Does the Weibull slope of a gate oxide change if defects are there before the stress starts?

In the cell version of the percolation model, breakdown times lie on a straight Weibull line of slope αn, where n defects are needed to bridge the oxide and the number of defects grows as time to the power α. I want to apply this to an SiO₂ gate oxide damaged by plasma etching, so some defects already exist at t = 0. Does the line just move to shorter times, or does its slope change? How many devices are dead from the start? And if I discard those, do I get the straight line back, so that I can project from small test capacitors to a whole chip?

Answer

The line bends, a fraction of the devices is broken at time zero, and discarding them does not straighten the line. The eight problems below derive these statements and apply them to a model of your oxide. They rest on four premises.

(a) An oxide of area A and thickness d is divided into cubic cells of edge a. There are N = A/a² columns, each a stack of n = d/a cells, with n a whole number of at least 2.

(b) A cell is either empty or occupied by a defect. All cells have the same probability p of being occupied, independently of one another, and defects do not heal.

(c) A device is broken as soon as at least one column is fully occupied. Paths that step sideways between columns are not counted.

(d) At constant voltage and temperature the occupancy is

p(t) = p₀ + (t/τ)^α, with p ≪ 1.

Here p₀ is the fraction of cells occupied before the stress, and (t/τ)^α is the fraction newly occupied by the stress. The exponent α > 0 and the time scale τ do not depend on p₀.

F(t) denotes the fraction of devices broken at time t, including those broken at the start. The cumulative hazard is H = −ln(1 − F). The Weibull plot shows W = ln H against ln t, and its local slope is β = dW/d(ln t). All logarithms are natural.

Problem 1. Find F and H for a given occupancy p, and simplify them for small p.

Solution. By independence, a column is full with probability q = pⁿ. The device survives if none of its N columns is full, which has probability (1 − q)^N. Hence

F = 1 − (1 − pⁿ)^N and H = −N ln(1 − pⁿ). (1)

The quantity −ln(1 − q) is the integral of 1/(1 − s) from s = 0 to s = q. On this interval the integrand lies between 1 and 1/(1 − q), so

Nq ≤ H ≤ Nq/(1 − q). (2)

We may therefore write

H ≈ N pⁿ and F ≈ 1 − exp(−N pⁿ), (3)

with a relative error in H of at most pⁿ. The product N pⁿ is the mean number of full columns per device. The bound puts no condition on this product, so (3) covers large failed fractions as well as small ones. From here on, results are written to this leading order in pⁿ.

Problem 2. Recover the straight line for an undamaged oxide, and find the occupancy at which H = 1.

Solution. With p₀ = 0, equation (3) gives H = N (t/τ)^(αn), and so

W = αn ln(t/η), with η = τ N^(−1/(αn)). (4)

This is a straight line of slope αn. The time at which H = 1 is called the characteristic life, and for the undamaged oxide it equals η. By (3), the occupancy at H = 1 is

P = N^(−1/n),

whatever the origin of the defects. A larger device has a smaller P, because it offers more columns in which a path can be completed.

Problem 3. What fraction of the devices is broken at time zero?

Solution. At t = 0 the occupancy is p₀, and (3) gives

H₀ = N p₀ⁿ = (p₀/P)ⁿ and F₀ = 1 − exp(−N p₀ⁿ). (5)

In these devices the pre-existing defects already fill a column. Since N is proportional to A, the surviving fraction exp(−H₀) falls exponentially with area. Doubling p₀ multiplies H₀ by 2ⁿ. Conversely, a known time-zero fraction fixes the initial occupancy as p₀ = [−ln(1 − F₀)/N]^(1/n).

On the Weibull plot, t → 0 means ln t → −∞. In that limit W tends to the finite value ln H₀, whereas the line (4) falls without bound. No shift of (4) along the time axis can produce such a plateau.

Problem 4. Find the local slope in the presence of pre-existing defects.

Solution. From (3), W = ln N + n ln p. Premise (d) gives

dp/d(ln t) = α (t/τ)^α = α (p − p₀).

Combining the two, β = (n/p) · α (p − p₀), that is

β = αn (1 − p₀/p). (6)

The undamaged slope is multiplied by the share of the present defects that the stress has made. Differentiating the full expression (1) gives (6) times the factor

q / [(1 − q)(−ln(1 − q))],

which by (2) lies between 1 and 1/(1 − q). The slope is thus accurate to the same order as (3).

To see how β depends on time, define the crossover time tₓ = τ p₀^(1/α), at which the stress has made as many defects as were there at the start. Then p = p₀ [1 + (t/tₓ)^α], and

β = αn / [1 + (tₓ/t)^α]. (7)

The slope rises from 0 on the plateau, passes αn/2 at tₓ, and approaches αn for t ≫ tₓ, within the range p ≪ 1. The area does not appear in (7): changing N moves the curve vertically and leaves its shape alone.

To see how β depends on the failed fraction, use p₀/p = (H₀/H)^(1/n), which follows from (3) and (5):

β = αn [1 − (H₀/H)^(1/n)]. (8)

If H₀ < 1, the slope at the characteristic life is αn (1 − p₀/P). The relative loss of slope is of first order in p₀/P, while H₀ is of order n. A loss of one tenth of the slope goes with a time-zero hazard of (1/10)ⁿ.

Problem 5. Discard the devices that are broken at time zero. What slope do the survivors show?

Solution. Assume that this screening removes every broken device and creates no defects. The failed fraction among the survivors is

Fₛ = (F − F₀)/(1 − F₀) = 1 − exp[−(H − H₀)].

Their cumulative hazard is therefore

Hₛ = H − H₀ = N (pⁿ − p₀ⁿ). (9)

The subtraction does not spoil the accuracy. By (1), H − H₀ is N times the integral of 1/(1 − s) from p₀ⁿ to pⁿ, so the argument of Problem 1 again bounds the relative error by pⁿ.

Since H₀ is constant, dHₛ/d(ln t) = dH/d(ln t) = βH. The slope of Wₛ = ln Hₛ is then βₛ = βH/Hₛ. With r = p₀/p this becomes

βₛ = αn (1 − r)/(1 − rⁿ) = αn / (1 + r + r² + … + rⁿ⁻¹). (10)

As time goes on, r falls from 1 towards 0 and the sum in the denominator falls from n towards 1. The survivors' slope therefore rises steadily from α towards αn. Screening removes the plateau and leaves a shallow early branch.

To identify that branch, expand (9) to first order in (t/τ)^α, which is valid for (t/tₓ)^α ≪ 1:

Hₛ ≈ n N p₀ⁿ⁻¹ (t/τ)^α. (11)

To leading order in p₀, the prefactor n N p₀ⁿ⁻¹ is the mean number of columns with a single empty cell, the factor n counting the positions of that cell. Such columns pass the screening, and one new defect completes them. Their failures follow the generation law of one defect, which has exponent α.

Problem 6. Find the time at which a fraction f of the survivors has failed, and compare it with that of the undamaged oxide.

Solution. Put h = −ln(1 − f) and set Hₛ = h in (9). The occupancy at that moment is (p₀ⁿ + h/N)^(1/n). Subtracting p₀ and inverting premise (d) gives the lifetime

T = τ [(p₀ⁿ + h/N)^(1/n) − p₀]^(1/α). (12)

For p₀ = 0 this reduces to Tᵤ = τ (h/N)^(1/(αn)), where the subscript stands for undamaged. Taking the factor (h/N)^(1/n) out of the bracket in (12) gives

T/Tᵤ = [(1 + u)^(1/n) − u^(1/n)]^(1/α), with u = H₀/h. (13)

The ratio does not contain τ. It equals 1 at u = 0 and decreases with u, because for n ≥ 2 the function u^(1/n) is concave and its increase over a unit step shrinks as u grows.

For given α and n, the loss of life is thus set by the time-zero hazard divided by the hazard allowed in service. Since u = N p₀ⁿ/h, the same damage costs a larger share of the life when the area is larger or the failure target is stricter.

Problem 7. A test capacitor has N₁ columns and a chip has N₂ > N₁, with the same p₀, α, n and τ. Does a straight-line projection from the capacitor overestimate or underestimate the chip's lifetime?

Solution. Count the chip as failed when any part of its gate oxide breaks, so that it acts as one device with N₂ columns. By (9), Hₛ is proportional to N. The chip therefore reaches the hazard h at the time when the capacitor reaches h N₁/N₂. For a small change of area at fixed Hₛ, the same equation gives d(ln N) + βₛ d(ln T) = 0, or

d(ln T)/d(ln N) = −1/βₛ. (14)

Let t₁ be the characteristic life of the screened capacitors and β₁ their slope at that time. Following the tangent at this point down to the hazard h N₁/N₂, with h < 1, gives the projected lifetime

Tₚ = t₁ (h N₁/N₂)^(1/β₁). (15)

For p₀ > 0, Problem 5 showed that βₛ increases with time. Hence Wₛ is a strictly convex function of ln t and lies above its tangent everywhere except at the point of contact. At the time Tₚ the true hazard has already passed the target, so T < Tₚ. The straight line overestimates the lifetime, even though it uses the reduced slope of the damaged capacitors.

Problem 8. Apply the results to an SiO₂ gate oxide after plasma etching.

Take an oxide of thickness d = 3 nm, test capacitors of area 100 µm², and a chip with a total gate area of 0.1 mm². The target is a failed fraction f = 10⁻⁴ of the screened chips after 10 years, with a year of 31557600 s.

The following are assumed parameters of a model oxide, and all results below belong to that model: n = 5 cells per column, α = 0.4, and τ = 10¹⁷ s at operating conditions. The etch is assumed to leave an occupancy p₀ = 0.001, uniform over the area and through the thickness, and equal in capacitors and chips. All times refer to operating conditions.

Find the time-zero fractions, the slopes and the lifetimes. Then find the largest p₀ that meets the target.

Solution. The cell edge is a = 0.60 nm, so the etch damage corresponds to a defect density p₀/a³ = 4.6 × 10¹⁸ cm⁻³. The capacitor has N₁ = 2.78 × 10⁸ columns and the chip has N₂ = 2.78 × 10¹¹. The undamaged slope is αn = 2.0, and the crossover time is tₓ = 100 years.

The capacitors. Equation (5) gives a time-zero fraction F₀ = 2.78 × 10⁻⁷. At the characteristic life of the survivors the occupancy is p = 0.0205. This is the largest occupancy used in this problem, so the relative error of (3) and (9) is at most pⁿ = 3.6 × 10⁻⁹.

At that point p₀/p = 0.0488, and (10) gives β₁ = 1.90 in place of 2.0. Equation (13) with h = 1 shows that the characteristic life is 0.882 times its undamaged value. Slope and life each change by less than a fifth.

The chip. Its time-zero hazard is larger by the area ratio, and (5) gives F₀ = 2.78 × 10⁻⁴. The table follows the chip through time. It uses r = 1/[1 + (t/tₓ)^α], equation (6) for the slope β of all chips, equation (10) for the slope βₛ of the survivors, and Hₛ = H₀ (r⁻ⁿ − 1) for their failed fraction.

t/tₓ | p₀/p | β | βₛ | Fₛ
10⁻⁶ | 0.996 | 0.00793 | 0.403 | 5.57 × 10⁻⁶
10⁻⁴ | 0.975 | 0.0490 | 0.420 | 3.67 × 10⁻⁵
0.01 | 0.863 | 0.274 | 0.525 | 3.02 × 10⁻⁴
1 | 0.500 | 1 | 1.03 | 0.00857
100 | 0.137 | 1.73 | 1.73 | 0.997

The target fraction falls between the second and third rows, well before the crossover. There u = H₀/h = 2.78, and (13) gives T/Tᵤ = 0.00169. The undamaged chip would last Tᵤ = 60.1 years and meet the target. The damaged chip lasts T = 0.102 years and misses it.

At the time T the slope of all chips is β = 0.119 and that of the survivors is βₛ = 0.451. The latter is close to α, the slope of the early branch (11), on which a single new defect completes a column. By (14), the lifetime at this point varies locally as the area to the power −2.22, compared with −0.50 for the undamaged oxide.

The projection. The capacitors have t₁ = 1.68 × 10⁵ years at operating conditions. Inserting t₁ and β₁ in (15) gives Tₚ = 35.1 years. The straight line thus predicts that the chip meets the target, and it overestimates the lifetime by a factor of 350.

Compared with the straight lines of the undamaged oxide and of the projection from the capacitors, the Weibull curves of the damaged chip bend towards much larger failed fractions at early times, as the plot shows for n = 5, α = 0.4 and p₀ = 0.001. The curve of all chips levels off at ln H₀, above the target, and screening only replaces this plateau by a shallow branch whose slope tends to α. That branch crosses the target at 0.102 years, well short of the required 10 years, whereas the projection reaches it only at 35.1 years.

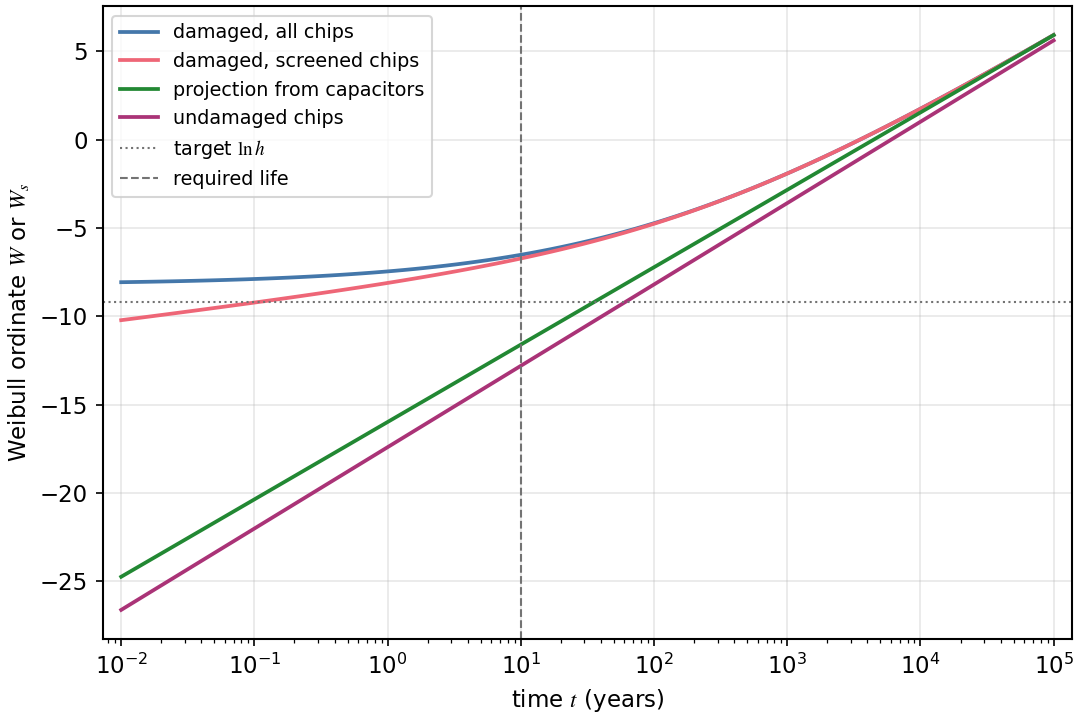

The tolerable damage. During the required 10 years the stress newly occupies a fraction x = (t/τ)^α = 3.98 × 10⁻⁴ of the cells. By (9), the target is met if

N₂ [(p₀ + x)ⁿ − p₀ⁿ] ≤ h.

The left side increases with p₀ and is below h at p₀ = 0, so equality holds at a single value. Solving for it gives p₀ = 4.24 × 10⁻⁴, a defect density of 2.0 × 10¹⁸ cm⁻³. The etch damage must be cut to 42 % of the assumed level or less.

At that limit, (5) gives a time-zero fraction of 3.78 × 10⁻⁶, which is less than a tenth of f. A chip whose time-zero fraction equalled f would have u = 1 and, by (13), a lifetime of 0.513 years. For this model oxide, lasting 10 years at a failed fraction of 10⁻⁴ therefore requires that no more than a fraction 3.78 × 10⁻⁶ of the chips be broken before the stress begins.